# Appendix: Floating-gate cells under ramped, staircase and RC-shaped gate pulses

**Conventions.** Programming means that electrons enter the floating gate from the grounded drain through a tunnel window of area $a$ and oxide thickness $t_{ox}$. Source and body are grounded too. $C_{CG}$ is the capacitance between control gate and floating gate, $C_T$ is the total capacitance of the floating gate, and $\alpha_G=C_{CG}/C_T$. All capacitances are constant. The oxide field $F$ is positive when it drives electrons into the floating gate, and $J(F)$ is the magnitude of the tunnel current density. Built-in potentials, trapping in the oxide and all other currents to the floating gate are left out of the model.

For $F>0$ the current follows the Fowler–Nordheim law

$$J(F)=A F^2 e^{-B/F},\qquad J(0)=0. \tag{1}$$

Its logarithmic slope is

$$g(F)=\frac{d\ln J}{dF}=\frac{2}{F}+\frac{B}{F^2}>0, \tag{2}$$

so $J$ rises strictly from zero, and it grows without bound.

**Model cell.** All numbers refer to one cell with assumed parameters: $t_{ox}=$ 8 nm, $a=$ 1 µm², $C_{CG}=$ 14 fF, $C_T=$ 20 fF, $B=$ 25 V/nm and $A=$ 10⁻⁶ A/V². Hence $\alpha_G=$ 0.70.

## Problem 1. From charge to threshold voltage

Let $v$ be the threshold shift relative to the cell with an uncharged floating gate. Express $F$ through the control-gate voltage $V_{CG}$ and $v$, and find the equation of motion of $F$.

**Solution.** With charge $Q$ on the floating gate and all other electrodes grounded, charge balance gives

$$C_T V_{FG}=C_{CG}V_{CG}+Q,\qquad F=\frac{V_{FG}}{t_{ox}}.$$

During reading, the channel turns on at a fixed floating-gate potential $V_{on}$. With a fixed drain bias $V_D$ and drain capacitance $C_D$, the threshold $V_T$ obeys

$$C_{CG}V_T+C_DV_D+Q=C_TV_{on}.$$

All terms except the first and the third are fixed, so $v=-Q/C_{CG}$. Substitution into the charge balance yields

$$t_{ox}F=\alpha_G\,(V_{CG}-v). \tag{3}$$

Electrons arrive at the rate that makes $dQ/dt=-aJ$. Therefore

$$\frac{dv}{dt}=\frac{aJ(F)}{C_{CG}}. \tag{4}$$

Differentiating (3) and inserting (4) gives

$$\frac{dF}{dt}=\frac{\alpha_G}{t_{ox}}\left[\frac{dV_{CG}}{dt}-\frac{aJ(F)}{C_{CG}}\right]. \tag{5}$$

The gate slope raises the field, and the injected charge lowers it.

## Problem 2. The locked state of a linear ramp

The control gate rises at a constant rate $dV_{CG}/dt=R>0$. Show that the field approaches one value $F^*$ from any start $F\ge 0$, and find the rate at which the threshold then moves. Evaluate $F^*$ for $R=$ 500 V/s.

**Solution.** The bracket in (5) vanishes when

$$aJ(F^*)=C_{CG}R. \tag{6}$$

Since $J$ rises strictly from zero without bound, (6) has one solution. Below $F^*$ the bracket is positive and the field rises. Above $F^*$ it is negative and the field falls. The field therefore approaches $F^*$ monotonically, and the floating-gate potential locks at $t_{ox}F^*$.

In the locked state, (4) and (6) give

$$\frac{dV_T}{dt}=\frac{aJ(F^*)}{C_{CG}}=R. \tag{7}$$

The coupling ratio has dropped out. It remains in the voltage by which the threshold shift trails the gate, which by (3) is

$$V_{CG}-v=\frac{t_{ox}F^*}{\alpha_G}.$$

To solve (6) for the law (1), set $b=B/F^*$. Then $b^2e^{b}=AB^2a/(C_{CG}R)$. The square root of this equation, divided by 2, has the form $ue^u=\text{const}$ with $u=b/2$. With the principal branch $W$ of the Lambert function,

$$F^*=\frac{B}{2\,W\!\left(\dfrac{B}{2}\sqrt{\dfrac{aA}{C_{CG}R}}\right)}. \tag{8}$$

For the model cell this gives $F^*=$ 0.975 V/nm, and the threshold shift trails the gate by 11.1 V.

## Problem 3. How fast a deviation dies out

The field differs from $F^*$ by a small amount $\delta$. Find the time constant with which $\delta$ relaxes.

**Solution.** Put $F=F^*+\delta$ into (5) with $dV_{CG}/dt=R$ and keep the terms linear in $\delta$. The constant terms cancel by (6), and

$$\frac{d\delta}{dt}=-\frac{\alpha_G a}{t_{ox}C_{CG}}\,J'(F^*)\,\delta.$$

Because $\alpha_G/C_{CG}=1/C_T$, the deviation decays as $e^{-t/\tau}$ with

$$\tau=\frac{C_T\,t_{ox}}{a\,J'(F^*)}. \tag{9}$$

Writing $J'=gJ$ and using (6) turns this into

$$\tau=\frac{t_{ox}}{\alpha_G R\,g(F^*)}.$$

During one time constant the gate moves by $R\tau=t_{ox}/[\alpha_G\,g(F^*)]$. For the ramp of Problem 2 the model cell has $\tau=$ 0.807 ms and $R\tau=$ 0.403 V.

By (4), the threshold rate differs from $R$ by $aJ'(F^*)\,\delta/C_{CG}$ in the same linear order, so it relaxes with the same time constant.

## Problem 4. The staircase

The gate voltage jumps up by $V_{step}$, stays constant for a time $t_p$, jumps again, and so on without pauses. The jumps are so short that no charge passes during them. Show that the threshold shift per pulse tends to $V_{step}$ for any $\alpha_G$. Follow the first six pulses for $V_{step}=$ 0.5 V, $t_p=$ 1 ms, a first level of 11 V and an initially uncharged floating gate.

**Solution.** On a plateau, (5) reads $C_Tt_{ox}\,dF/dt=-aAF^2e^{-B/F}$. It follows that

$$\frac{d}{dt}e^{B/F}=-\frac{B}{F^2}e^{B/F}\frac{dF}{dt}=\frac{aAB}{C_Tt_{ox}}.$$

The right side is constant. A plateau that starts at field $F$ thus ends at

$$D(F)=\frac{B}{\ln\!\left(e^{B/F}+\theta\right)},\qquad \theta=\frac{aAB\,t_p}{C_Tt_{ox}}. \tag{10}$$

By (3), a jump adds $\alpha_GV_{step}/t_{ox}$ to the field. The fields $F_n$ at the start of successive plateaus obey

$$F_{n+1}=D(F_n)+\frac{\alpha_GV_{step}}{t_{ox}}. \tag{11}$$

Differentiation of (10) gives

$$D'(F)=\frac{J(D(F))}{J(F)}. \tag{12}$$

This lies between 0 and 1, because $D(F)<F$ and $J$ is increasing. Hence $F-D(F)$ increases strictly. It starts from zero at $F\to0$, and it grows without bound because $D(F)$ tends to the finite value $B/\ln(1+\theta)$. So (11) has one fixed point $\hat F$, with

$$\hat F-D(\hat F)=\frac{\alpha_GV_{step}}{t_{ox}}.$$

If $F_n<\hat F$, then $F_{n+1}>F_n$, and $F_{n+1}<\hat F$ since $D$ is increasing. The sequence rises and is bounded, so it converges, and its limit must be the fixed point. A start above $\hat F$ converges from above by the same argument.

On a plateau $V_{CG}$ is constant, and (3) gives the threshold shift of pulse $n$:

$$\Delta V_{T,n}=\frac{t_{ox}}{\alpha_G}\,[F_n-D(F_n)]\;\longrightarrow\;V_{step}. \tag{13}$$

The factor $\alpha_G$ cancels in the limit, so the coupling ratio affects the approach and the field but not the final shift per pulse. Close to the fixed point, each pulse multiplies the remaining deviation by $D'(\hat F)$.

| Pulse | Field at plateau start (V/nm) | Threshold shift (V) |
|---|---|---|
| 1 | 0.9625 | 0.248 |
| 2 | 0.9846 | 0.386 |
| 3 | 0.9945 | 0.460 |
| 4 | 0.9980 | 0.488 |
| 5 | 0.9990 | 0.496 |
| 6 | 0.9994 | 0.499 |

The steady plateau starts at $\hat F=$ 0.9995 V/nm and ends at 0.9557 V/nm, and $D'(\hat F)=$ 0.291. The mean rate $V_{step}/t_p$ equals the ramp rate of Problem 2. The mean of $aJ$ over a steady plateau is $C_{CG}V_{step}/t_p$, so the locked field $F^*$ of the ramp lies between these two plateau fields.

## Problem 5. An RC-shaped pulse: the peak condition and an upper bound

In a FLOTOX cell the tunnel window lies over the drain, as in the conventions above. The programming pulse rises through a resistance–capacitance network as

$$V_{CG}(t)=V_{PP}\left(1-e^{-t/\tau_r}\right), \tag{14}$$

where $\tau_r$ is called the rise time. The floating gate is uncharged at $t=0$, and (14) holds until the field has passed its peak. Find a condition for the peak field $F_{pk}$ and an upper bound that needs no integration in time.

**Solution.** The slope of the pulse is $R(t)=(V_{PP}-V_{CG})/\tau_r$. The field starts at zero and first rises, since $J(0)=0$ and $R(0)>0$. It cannot rise forever: $J$ would not fall, while $R(t)$ tends to zero, and (5) would turn negative. At a stationary point of $F$, differentiation of (5) leaves

$$\frac{d^2F}{dt^2}=\frac{\alpha_G}{t_{ox}}\frac{dR}{dt}<0.$$

Each stationary point is thus a maximum, so there is one peak. There (5) gives

$$aJ(F_{pk})=C_{CG}R(t_{pk}). \tag{15}$$

This is the lock condition (6) with the momentary slope. Now replace $V_{CG}$ in $R(t_{pk})$ by $v+t_{ox}F/\alpha_G$ from (3):

$$\frac{a\tau_r}{C_{CG}}J(F_{pk})+\frac{t_{ox}}{\alpha_G}F_{pk}=V_{PP}-v_{pk}. \tag{16}$$

The shift $v_{pk}$ reached at the peak is not negative, and the left side increases with $F_{pk}$. Hence $F_{pk}\le F_u$, where $F_u$ solves

$$\frac{a\tau_r}{C_{CG}}J(F_u)+\frac{t_{ox}}{\alpha_G}F_u=V_{PP}. \tag{17}$$

## Problem 6. A lower bound on the peak

Use the curvature of $\ln J$ to bound the peak field from below.

**Solution.** Let $s=t/\tau_r$ and $F_c=\alpha_GV_{PP}/t_{ox}$, the field that the full voltage would produce without injected charge. Equation (5) becomes

$$\frac{dF}{ds}=F_ce^{-s}-(F_c-F_u)\frac{J(F)}{J(F_u)}. \tag{18}$$

The prefactor of the last term is $\alpha_Ga\tau_rJ(F_u)/(t_{ox}C_{CG})$, which equals $F_c-F_u$ by (17).

From (2), $d^2\ln J/dF^2=-2/F^2-2B/F^3<0$. The graph of $\ln J$ lies below its tangent at $F_u$. With $g=g(F_u)$,

$$\frac{J(F)}{J(F_u)}\le e^{g(F-F_u)}.$$

Let $y(s)$ start at $y(0)=0$ and obey (18) with this exponential in place of the current ratio. Then $F\ge y$ at all times: if $F$ were below $y$, the larger loss term of $y$ would make $F-y$ increase, so this difference could not have become negative after starting from zero. The peak of $y$ is therefore a lower bound on $F_{pk}$.

Set $w=e^{-gy}$, $c=gF_c$ and $m=g(F_c-F_u)$. The equation for $y$ becomes linear:

$$\frac{dw}{ds}=-ce^{-s}w+me^{-gF_u}.$$

Multiply by $e^{c(1-e^{-s})}$, integrate from 0, and substitute $u=e^{-s'}$ in the integral. With the exponential integral $\mathrm{Ei}$ and $gF_u=c-m$,

$$y=F_c(1-e^{-s})-\frac1g\ln\!\left\{1+me^m\left[\mathrm{Ei}(-c)-\mathrm{Ei}(-ce^{-s})\right]\right\}. \tag{19}$$

The argument of Problem 5 also gives $y$ one peak: $y$ rises at first because $F_c>F_c-F_u$, and its loss term cannot vanish while $y$ rises. Let $z=ce^{-s}$ at the peak. The condition $dy/ds=0$ reads $z=me^{g(y-F_u)}$, so the peak value is

$$F_l=F_u-\frac1g\ln\frac mz. \tag{20}$$

Inserting (19) into the same condition fixes $z$:

$$ze^z\left[\frac{e^{-m}}{m}+\mathrm{Ei}(-c)-\mathrm{Ei}(-z)\right]=1. \tag{21}$$

The left side tends to 0 for $z\to0$. At $z=m$ it exceeds 1, because $\mathrm{Ei}(-c)>\mathrm{Ei}(-m)$ for $c>m$. The root therefore lies between 0 and $m$, and $F_l<F_u$.

## Problem 7. Peak oxide field for rise times from 0.1 to 1 ms

Apply the bounds to the model cell with $V_{PP}=$ 16 V and rise times of 0.1 ms and 1 ms. State the range of the peak field for all rise times in between, and the time at which the peak occurs.

**Solution.** Solve (17) for $F_u$, then (21) for $z$, and insert $z$ into (20). The peak time follows from (15) with $R(t)=(V_{PP}/\tau_r)e^{-t/\tau_r}$:

$$t_{pk}=\tau_r\ln\frac{C_{CG}V_{PP}}{a\tau_rJ(F_{pk})}. \tag{22}$$

This decreases with $F_{pk}$, so $F_u$ gives the earliest possible peak time and $F_l$ the latest.

| Rise time (ms) | $F_l$ (V/nm) | $F_u$ (V/nm) | Earliest peak (ms) | Latest peak (ms) |
|---|---|---|---|---|
| 0.1 | 1.128 | 1.143 | 0.169 | 0.201 |
| 1 | 1.044 | 1.054 | 1.40 | 1.65 |

The entries are rounded. The two field intervals do not overlap, and the slower pulse has the lower peak.

The plot below shows both bounds on the peak field of the model cell against the rise time, with $V_{PP}=$ 16 V held fixed. Both fall steadily as the pulse gets slower, and the gap between them, in which the peak field must lie, is much smaller than their drop over the whole range.

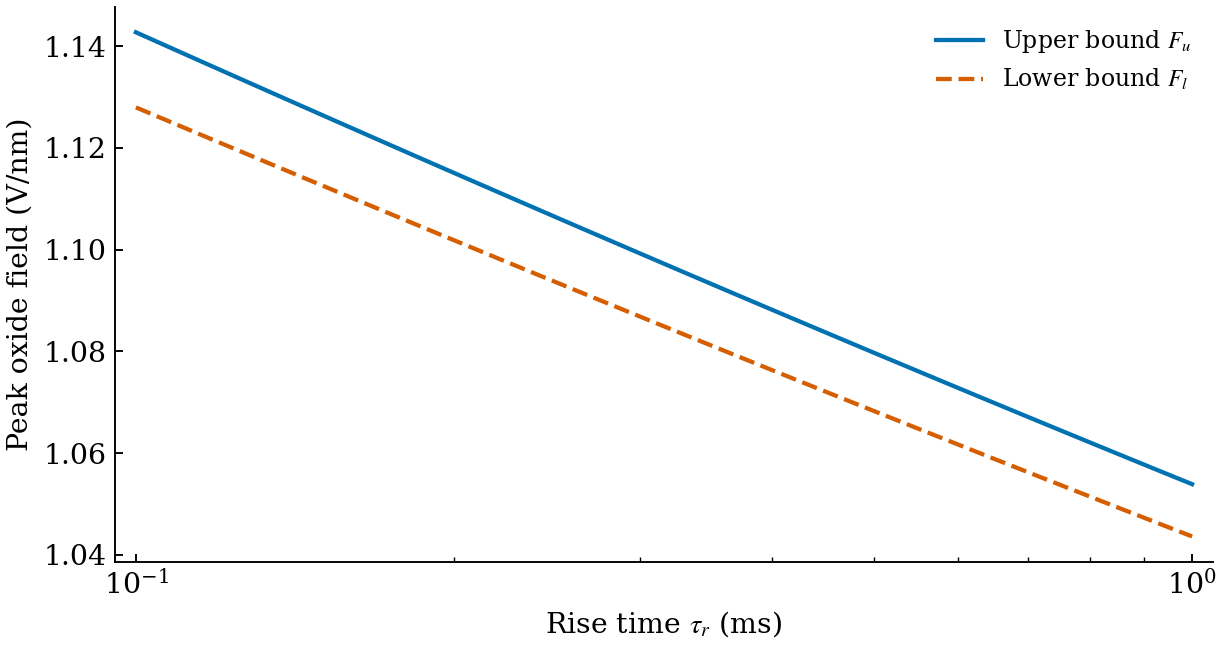

The order holds for any pair of rise times. In the scaled time $s$, the gate term of (5) is $F_ce^{-s}$ for every $\tau_r$, while the loss term carries a factor $\tau_r$. By the comparison argument of Problem 6, a longer rise time cannot give a higher field at any $s$, so it cannot give a higher peak. For every rise time from 0.1 to 1 ms the peak oxide field of the model cell therefore lies between 1.044 and 1.143 V/nm.

An instantaneous step to the same $V_{PP}$ would start at $F_c=$ 1.400 V/nm, before any charge has passed. The finite rise time lowers the peak because electrons enter while the gate is still rising, and because the peak current must match the remaining slope of the pulse:

$$aJ(F_{pk})=C_{CG}\left.\frac{dV_{CG}}{dt}\right|_{t_{pk}}.$$